\section*{How cyclic annealing of germanium on silicon responds to a changed recipe}

A germanium film of thickness 1000 nm on a thick silicon (001) wafer is cycled between 900 and 780 $^\circ$C. It starts with a density $\rho_0$ = 10⁹ cm$^{-2}$ of threading dislocations and receives $N$ = 10 cycles. How does the final density respond if, one change at a time,
\begin{enumerate}
\item the starting density is lowered to 10⁸ cm$^{-2}$,
\item the film thickness is raised to 2000 nm,
\item the lower hold is moved down to 720 $^\circ$C,
\item the lower hold is moved up to 840 $^\circ$C, which halves the swing, while the number of cycles is doubled?
\end{enumerate}

\subsection*{From plastic strain to glide}

Let $\rho$ be the number of threads per wafer area. A thread that glides a distance $dL$ changes the length of its misfit segment at the interface by $dL$. The segments lie in two perpendicular arrays, with equal total length in each. If one array has line spacing $p$, the total misfit length per area is $2/p$, and the plastic strain in each in-plane direction is $b_{\rm eff}/p$. Here $b_{\rm eff}$ is the in-plane edge component of the Burgers vector, perpendicular to the misfit line. When all threads glide equally far and relieve strain in the same sense, the magnitudes obey
\begin{equation}
d\varepsilon=\tfrac12\,b_{\rm eff}\,\rho\,dL .
\end{equation}
Fewer threads must therefore glide farther to deliver the same strain.

\subsection*{From glide to annihilation}

Seen from above, threads are points that move at equal speed in four perpendicular directions, each with probability $1/4$. Their positions and directions are taken as uncorrelated throughout the anneal, and no new threads form. For a pair, the relative path per unit glide is 0 for equal directions, 2 for opposite directions and $\sqrt2$ for perpendicular ones. The mean is
\begin{equation}
g=\tfrac14\cdot 0+\tfrac14\cdot 2+\tfrac12\sqrt2=\frac{1+\sqrt2}{2}.
\end{equation}
Two threads meet when they come within the capture radius $r$, so the relative path sweeps a strip of width $2r$. Counting each pair once gives $\tfrac12\rho^2(2r)g\,dL$ meetings per area. A meeting removes both threads with probability $P$, taken as equal for all pairs of directions that meet, and otherwise removes none. Hence
\begin{equation}
d\rho=-2gPr\,\rho^2\,dL .
\end{equation}
Substituting $dL=2\,d\varepsilon/(b_{\rm eff}\rho)$ cancels one power of $\rho$:
\begin{equation}
\frac{d\rho}{\rho}=-\frac{c\,r}{b_{\rm eff}}\,d\varepsilon,
\qquad c=4gP=2(1+\sqrt2)P .
\end{equation}
Let $D$ be the plastic strain per cycle, with the magnitudes of the cooling and heating strokes added. For constant $r$, $P$ and $D$, integration over $N$ cycles gives
\begin{equation}
\rho_N=\rho_0\exp\!\left(-\frac{c\,r\,D\,N}{b_{\rm eff}}\right).
\end{equation}
The fractional loss per cycle, $1-\exp(-c\,rD/b_{\rm eff})$, does not contain $\rho$.

\subsection*{From temperature swing to plastic strain}

The wafer imposes its in-plane expansion on the film. With constant expansion coefficients, a swing $\Delta T$ changes the thermal mismatch strain by $\Delta\alpha\,\Delta T$, where $\Delta\alpha=\alpha_{\rm Ge}-\alpha_{\rm Si}$. Let the film deform elastically until its elastic strain reaches $+\varepsilon_y$ or $-\varepsilon_y$, and then flow at that limit. This yield strain $\varepsilon_y$ is taken as independent of temperature, thickness and thread density.

Counting starts at the upper hold with the film at its compressive limit. On cooling, the first part of the mismatch, $2\varepsilon_y$, carries the film elastically to its tensile limit. The remainder becomes plastic strain. Heating repeats this with the opposite sign, so
\begin{equation}
D=2\left(\Delta\alpha\,\Delta T-2\varepsilon_y\right),
\qquad \Delta\alpha\,\Delta T>2\varepsilon_y .
\end{equation}
For a smaller swing $D=0$. Each stroke thus pays a fixed elastic toll before any thread glides.

\subsection*{The reference recipe}

The compiled linear expansion coefficients at 293 K are 5.7 ppm/K for Ge and 2.6 ppm/K for Si (Kaye and Laby Online). The model assumes that these values hold over the whole swing. It also assumes $b_{\rm eff}$ = 0.2 nm, $r$ = 50 nm, $P$ = 0.25 and $\varepsilon_y$ = 50 ppm. The densities below are therefore results of the model.

The swing of 120 K produces a mismatch of 372 ppm, of which 100 ppm per stroke is elastic. This leaves $D$ = 544 ppm per cycle. With $c$ = 1.21, each cycle removes 15.1 \% of the threads present. After 10 cycles the density is 1.94 × 10⁸ cm$^{-2}$.

\subsection*{Change 1: fewer threads at the start}

\textbf{Reasoning.} Fewer threads mean fewer partners per area, which alone would slow annihilation. But the same plastic strain now has to be carried by fewer threads, so each glides farther. The two effects cancel in the fractional loss. The final density falls in proportion to the starting density.

\textbf{Calculation.} The glide path of a surviving thread in the first cycle follows by integrating $dL=2\,d\varepsilon/(b_{\rm eff}\rho)$ with the decaying density:
\begin{equation}
L_1=\frac{2}{c\,r\,\rho_0}\left[\exp\!\left(\frac{c\,rD}{b_{\rm eff}}\right)-1\right].
\end{equation}
It rises from 591 nm to 5910 nm. The loss per cycle remains 15.1 \%, and the final density becomes 1.94 × 10⁷ cm$^{-2}$.

\subsection*{Change 2: a thicker film}

\textbf{Reasoning.} In a film twice as thick, a thread sweeps twice the slip area for the same glide distance. The volume to be strained also doubles. The strain per glide distance is unchanged, and so is the number of meetings seen from above.

\textbf{Calculation.} Thickness appears neither in $D$ nor in the exponent when $r$, $P$ and $\varepsilon_y$ are held fixed. The predicted change is zero, and the final density stays at 1.94 × 10⁸ cm$^{-2}$.

\subsection*{Change 3: a deeper lower hold}

\textbf{Reasoning.} A wider swing produces more mismatch, while the elastic toll stays the same. All the added mismatch becomes plastic strain. The density must fall, and $D$ must grow by a larger factor than the swing.

\textbf{Calculation.} The swing grows by a factor of 1.50, but $D$ grows by a factor of 1.68. If $\delta T$ is the added swing, the ratio of new to old final density is
\begin{equation}
\frac{\rho_N'}{\rho_N}=\exp\!\left(-\frac{2c\,rN\,\Delta\alpha\,\delta T}{b_{\rm eff}}\right).
\end{equation}
For $\delta T$ = 60 K this ratio is 0.325, and the final density is 6.30 × 10⁷ cm$^{-2}$.

\subsection*{Change 4: half the swing, twice the cycles}

\textbf{Reasoning.} The total temperature travel is unchanged, which might suggest an unchanged result. But there are twice as many reversals, and each pays the elastic toll. Less of the travel becomes plastic strain, so the final density is higher than in the reference recipe.

\textbf{Calculation.} The accumulated plastic strain is
\begin{equation}
ND=2N\,\Delta\alpha\,\Delta T-4N\varepsilon_y .
\end{equation}
The first term keeps its value and the second doubles. With $N$ the original number of cycles, the final density therefore changes by the factor
\begin{equation}
\frac{\rho_{2N}'}{\rho_N}=\exp\!\left(\frac{4c\,rN\varepsilon_y}{b_{\rm eff}}\right),
\end{equation}
which equals 1.83. The final density is 3.54 × 10⁸ cm$^{-2}$.

\subsection*{The responses side by side}

\begin{center}
\begin{tabular}{lccc}
\hline
Recipe & $D$ (ppm) & Cycles & $\rho_{\rm final}/\rho_{\rm start}$ \\
\hline
Reference & 544 & 10 & 0.194 \\
1. Fewer starting threads & 544 & 10 & 0.194 \\
2. Thicker film & 544 & 10 & 0.194 \\
3. Deeper lower hold & 916 & 10 & 0.0630 \\
4. Half swing, twice the cycles & 172 & 20 & 0.354 \\
\hline
\end{tabular}
\end{center}

At fixed $r$, $P$ and $b_{\rm eff}$, the surviving fraction depends on the recipe through the product $ND$. The elastic toll makes a given temperature travel more effective when it is divided into fewer, wider swings.

The surviving fraction $\rho_{\rm final}/\rho_{\rm start}$ is plotted on a logarithmic scale against the swing $\Delta T$ for 10 and 20 cycles, with $r$ = 50 nm, $P$ = 0.25, $b_{\rm eff}$ = 0.2 nm and $\varepsilon_y$ = 50 ppm held fixed. It stays at 1 until the swing exceeds 32.3 K, where the elastic toll is paid, and then falls along straight lines, twice as steeply for twice the cycles. The point at 60 K, on the line for 20 cycles, lies above the reference point at 120 K, although both recipes have the same total temperature travel.

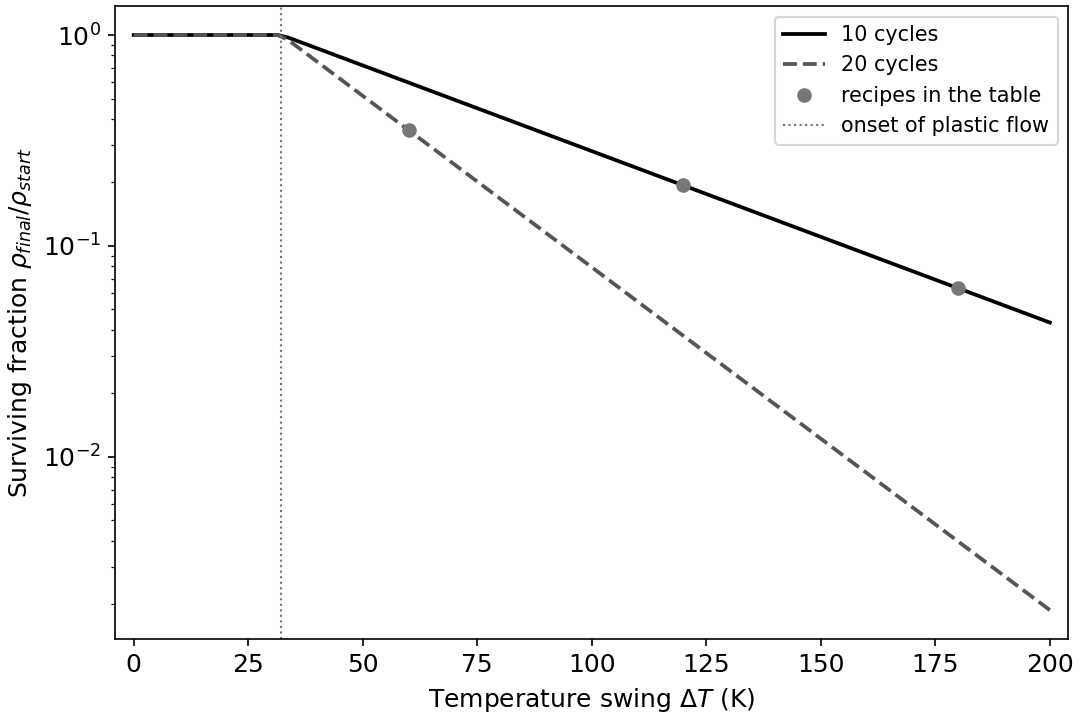

